Depletion bias of the leading-edge analysis

Statement

An adsorbate of coverage θ, the occupied fraction of the surface sites, desorbs at the rate

r = −dθ/dt = k θⁿ,   k = ν exp(−x),   x = E/(RT).   (1)

The order n ≥ 0, the prefactor ν and the molar activation energy E > 0 are constants, and R is the gas constant. The surface has a uniform temperature T that rises at the rate β = dT/dt > 0, nothing readsorbs, and the recorded signal is proportional to r. The ramp starts at time t₀ with temperature T₀ and coverage θ₀. The desorbed fraction is f = 1 − θ/θ₀, with f < 1. The limit T₀ → 0 is called a cold start.

The leading-edge analysis treats θ as constant on the rising flank of the desorption trace and reads the activation energy from the slope of ln r against 1/T. The local value of this apparent energy is

E_app = −R d(ln r)/d(1/T) = RT² d(ln r)/dT.   (2)

For n > 0 the loss of adsorbate makes E_app smaller than E. For any heating programme,

E_app = E − n RT² r/(βθ).   (3)

In terms of the desorbed fraction, for t > t₀,

E_app/E = 1 − n φₙ(f)/G.   (4)

The depletion function is

φₙ(f) = [1 − (1 − f)ⁿ⁻¹]/(n − 1) for n ≠ 1,   φ₁(f) = −ln(1 − f),   (5)

and the ramp factor is

G = λu/k,   λ = d(ln k)/dt = Eβ/(RT²),   u = ∫ k dt from t₀ to t.   (6)

G is independent of n, ν and θ₀. After a cold start, G = 1 on a reciprocal ramp (1/T linear in time), and 1 < 1/G < 1 + 2/x on a linear ramp (constant β). On either ramp, for a cold start, f ≪ 1 and x ≫ 1,

E_app/E ≈ 1 − n f.   (7)

One percent desorbed thus lowers the apparent energy by about n percent. For second order on a reciprocal ramp with a cold start, (7) is an equality at every f.

Proof of the general relations

The logarithm of (1) is ln r = ln ν + n ln θ − E/(RT). Along the ramp dθ/dT = −r/β, so

d(ln r)/dT = E/(RT²) − n r/(βθ).

Multiplication by RT² gives (3). The second term is the depletion term. It vanishes for n = 0, and for n > 0 it makes E_app smaller than E. A constant calibration factor in the signal drops out of the logarithmic derivative.

Dividing (3) by E and inserting r = kθⁿ and the definition of λ gives

E_app/E = 1 − n k θⁿ⁻¹/λ.   (8)

Separation of the variables in (1) gives u = ∫ dθ′/θ′ⁿ, taken from θ to θ₀. For n ≠ 1 this is u = (θ¹⁻ⁿ − θ₀¹⁻ⁿ)/(n − 1), and for n = 1 it is u = ln(θ₀/θ). With θ/θ₀ = 1 − f, both cases read

θⁿ⁻¹ u = φₙ(f).   (9)

Replacing θⁿ⁻¹ in (8) by φₙ/u gives (4). The Taylor expansion of (5) is

φₙ(f) = f + (2 − n) f²/2 + O(f³),

and for n = 2 the definition itself gives φ₂ = f. Equation (7) follows once G is shown to be 1, or to tend to 1 at large x. The next two sections do this for the two ramps.

The smallest model: one binding state, second order

The model is a metal surface with one kind of site and one binding state for hydrogen atoms. It stands for the recombinative desorption of H₂ from a face of a contact metal, such as W(110). Its kinetics are assumed, and its results belong to the model and not to tungsten.

Each site holds at most one atom, and the sites are taken to be occupied independently at all times. Two neighbouring sites are then both filled with probability θ². Such a pair leaves as H₂ with a thermally activated rate constant, so r = kθ², with the number of neighbours absorbed into ν. The rate r counts atoms per site, and the number of molecules leaving per site and unit time is r/2. The state of the surface is the single variable θ, and integration of the rate law gives

1/θ = 1/θ₀ + u,   or   f/(1 − f) = θ₀u.   (10)

Let the surface be heated on a reciprocal ramp, d(1/T)/dt = −a with a constant a > 0. Then β = aT², and λ = Ea/R is constant, so k grows as exp(λt). A cold start corresponds to t₀ → −∞ and gives u = k/λ. This proves G = 1.

Introduce the reduced rate constant w = θ₀k/λ and its logarithm s = ln w. Equations (10) and (1) become

θ = θ₀/(1 + w),   f = w/(1 + w),

r = λθ₀ w/(1 + w)² = λθ₀ f(1 − f) = λθ₀/[4 cosh²(s/2)].   (11)

Since s = ln(θ₀ν/λ) − E/(RT), the variable s is linear in 1/T, and definition (2) becomes E_app/E = d(ln r)/ds. From ln r = s − 2 ln(1 + eˢ) + constant,

E_app/E = 1 − 2w/(1 + w) = 1 − 2f.   (12)

This is (7) with n = 2 and no remainder. The apparent energy falls linearly with the desorbed fraction, from E at f → 0 to zero at the peak of the trace, where f = 1/2.

Equation (12) came from differentiating the explicit trace, so it can be compared with the general formula (3). With β = aT² and r/θ = λf, the depletion term is 2RT²r/(βθ) = 2Rλf/a = 2Ef, which agrees with (12). The fraction f is reached at

T = E/(Rx),   x = ln[θ₀ν(1 − f)/(λf)].   (13)

The model also shows why the starting condition enters the statement. If the ramp begins at a finite temperature, where w = w₀, then θ₀u = w − w₀ and θ = θ₀/(1 + w − w₀). Equation (8) gives

E_app/E = 1 − 2w/(1 + w − w₀) = 1 − 2f − 2w₀(1 − f).   (14)

The relative bias 1 − E_app/E now equals 2w₀ before anything has desorbed, because it is set by the current rate of depletion. It reduces to 2f when w₀ ≪ f.

The linear ramp

For constant β and a cold start, u = (ν/β) ∫ exp[−E/(RT′)] dT′, taken from 0 to T. The substitution E/(RT′) = x + z gives u = (k/λ) g(x), so that G = g(x) with

g(x) = ∫₀^∞ exp(−z) (1 + z/x)⁻² dz = x eˣ E₂(x).   (15)

Here E₂(x) = ∫₁^∞ v⁻² exp(−xv) dv is the exponential integral of order two, and the second form follows from v = 1 + z/x.

For z > 0 the inequality 1 < 1 + z/x < exp(z/x) places the factor (1 + z/x)⁻² between exp(−2z/x) and 1. Integration against exp(−z) gives 1/(1 + 2/x) < g < 1, that is,

1 < 1/g(x) < 1 + 2/x.   (16)

This completes the proof of (7). For the second-order model on a linear ramp, (4) and (16) give

E_app/E = 1 − 2f/g(x),   2f < 1 − E_app/E < 2f(1 + 2/x).   (17)

The rule (7) therefore understates the bias, by less than the fraction 2/x of its own value 2f. By (10), the temperature at which a fraction f has desorbed follows from the root x of

[θ₀νE/(βR)] E₂(x)/x = f/(1 − f).   (18)

The peak of the trace has E_app = 0 and lies at f = g(x)/2, which is less than 1/2.

For a finite starting temperature, with x₀ = E/(RT₀), the part of the integral below T₀ is subtracted:

G = g(x)(1 − q),   q = (T₀/T)² exp(x − x₀) g(x₀)/g(x).   (19)

The quantity q is the cold-start value of u at T₀ divided by its value at T, so it decreases along the ramp. The cold-start formulas apply when q ≪ 1.

Numbers for the model

The assumed parameters are E = 140 kJ/mol and ν = 10¹³ s⁻¹. The initial coverage is θ₀ = 0.5. The linear ramp has β = 5 K/s. The reciprocal ramp is set to have the same heating rate at 500 K, which gives a = 2.00 × 10⁻⁵ K⁻¹ s⁻¹ and λ = 0.337 s⁻¹. Both tables are for a cold start, and the bias is 1 − E_app/E.

Reciprocal ramp, from (12) and (13):

f | T (K) | E_app (kJ/mol) | bias (%)
0.001 | 452.2 | 139.7 | 0.200
0.01 | 482.1 | 137.2 | 2
0.05 | 506.1 | 126.0 | 10
0.1 | 517.7 | 112.0 | 20

Linear ramp, from (17) and (18):

f | T (K) | x | 1/g | E_app (kJ/mol) | bias (%)
0.001 | 455.1 | 37.0 | 1.053 | 139.7 | 0.211
0.01 | 483.8 | 34.8 | 1.056 | 137.0 | 2.11
0.05 | 506.5 | 33.2 | 1.059 | 125.2 | 10.6
0.1 | 517.5 | 32.5 | 1.060 | 110.3 | 21.2

The linear ramp reaches its peak at 550.6 K, where f = 0.470. The point with one percent desorbed lies 67 K below the peak. There the rate is r = 0.00188 s⁻¹, and the depletion term of (3) is 2.96 kJ/mol. This is 2.112 percent of E, between the limits of 2.000 and 2.115 percent set by (17).

For other orders at the same desorbed fraction, (4) with G = 1 gives a bias of 1.005 percent for n = 1 and 2.985 percent for n = 3. The rule (7) gives 1 and 3 percent.

The full result (4) is compared with the rule (7) in the plot of E_app/E against f, for a cold start on a reciprocal ramp: the rule is exact for n = 2, while with growing f the full result falls below it for n = 1 and stays above it for n = 3. The second-order model on the linear ramp, with E = 140 kJ/mol, ν = 10¹³ s⁻¹, θ₀ = 0.5 and β = 5 K/s, lies slightly below the line 1 − 2f. It reaches E_app = 0, the peak of the trace, at f = 0.470 instead of 1/2.

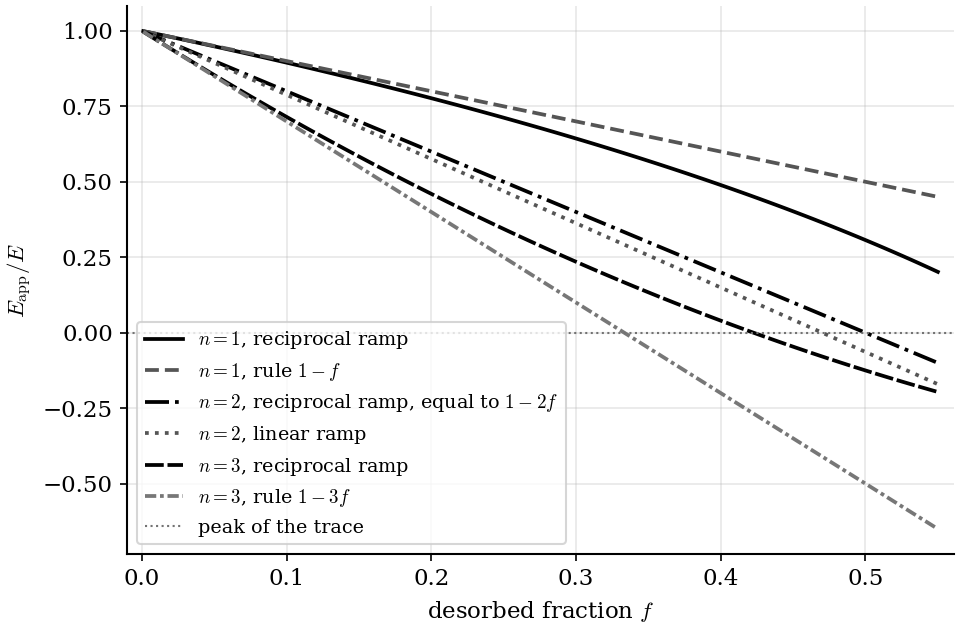

If the linear ramp starts at 300 K, then q = 2.2 × 10⁻⁹ in the first row and is smaller in the later rows, so the condition q ≪ 1 holds throughout the table. If the reciprocal ramp starts at 480 K with the full coverage θ₀, then w₀ = 0.00865, and (14) gives a bias of 1.73 percent at f = 0.

A straight line fitted over a window

In the cold-start model (11), let a straight line be fitted to ln r by least squares, with uniform weight in 1/T, between the fractions f₁ and f₂ > f₁. The window runs from s₁ to s₂, where s = ln[f/(1 − f)]. Write Δ = s₂ − s₁ and y = (s − s₁)/Δ. The fitted energy is given by

E_fit/E = (12/Δ) ∫₀¹ (y − 1/2) ln r dy.

Integration by parts turns this into an average of the local slope (12):

E_fit/E = 1 − 2⟨f⟩,   ⟨f⟩ = ∫₀¹ 6y(1 − y) f dy.   (20)

Inside the window w = w₂ exp[−Δ(1 − y)], with w₂ = f₂/(1 − f₂), and f lies between w/(1 + w₂) and w. Averaging both limits gives

2f₂W < 1 − E_fit/E < 2f₂W/(1 − f₂),

W = ∫₀¹ 6y(1 − y) exp[−Δ(1 − y)] dy = 6[Δ − 2 + (Δ + 2) exp(−Δ)]/Δ³.   (21)

For f₁ = 0.001 and f₂ = 0.05, the width is Δ = 3.96 and W = 0.200. The limits in (21) are 2.00 and 2.11 percent. The integral (20) gives a bias of 2.07 percent, or E_fit = 137.1 kJ/mol. The local bias at the upper end of this window is 10 percent. For a fitted line, the fraction to insert in (7) is thus the weighted mean ⟨f⟩.

The prefactor and the removal of the bias

A tangent to the Arrhenius plot, interpreted at constant coverage, defines an apparent prefactor through r = ν_app θ₀ⁿ exp[−E_app/(RT)]. Equating this with (1) at the point of contact and using (4) gives

ν_app/ν = (1 − f)ⁿ exp(−n x φₙ/G).   (22)

The relative bias of the energy enters the exponent multiplied by x. For the model on the linear ramp, one percent desorbed gives ν_app/ν = 0.470.

The depletion term arises from the factor θⁿ in (1), so it can be divided out. Let the rate be divided by (1 − f)ᵐ, with a trial order m, before the slope is taken. The derivation of (3) and (4) then holds with the coefficient n replaced by n − m, while φₙ still describes the actual depletion. The resulting energy E_m obeys

E_m/E = 1 − (n − m) φₙ(f)/G.   (23)

A trial order below n leaves the energy too low, and one above n makes it too high. For m = n the plotted quantity is ln[r/(1 − f)ⁿ] = ln(νθ₀ⁿ) − E/(RT), a straight line in 1/T with slope −E/R for any heating programme and any starting temperature.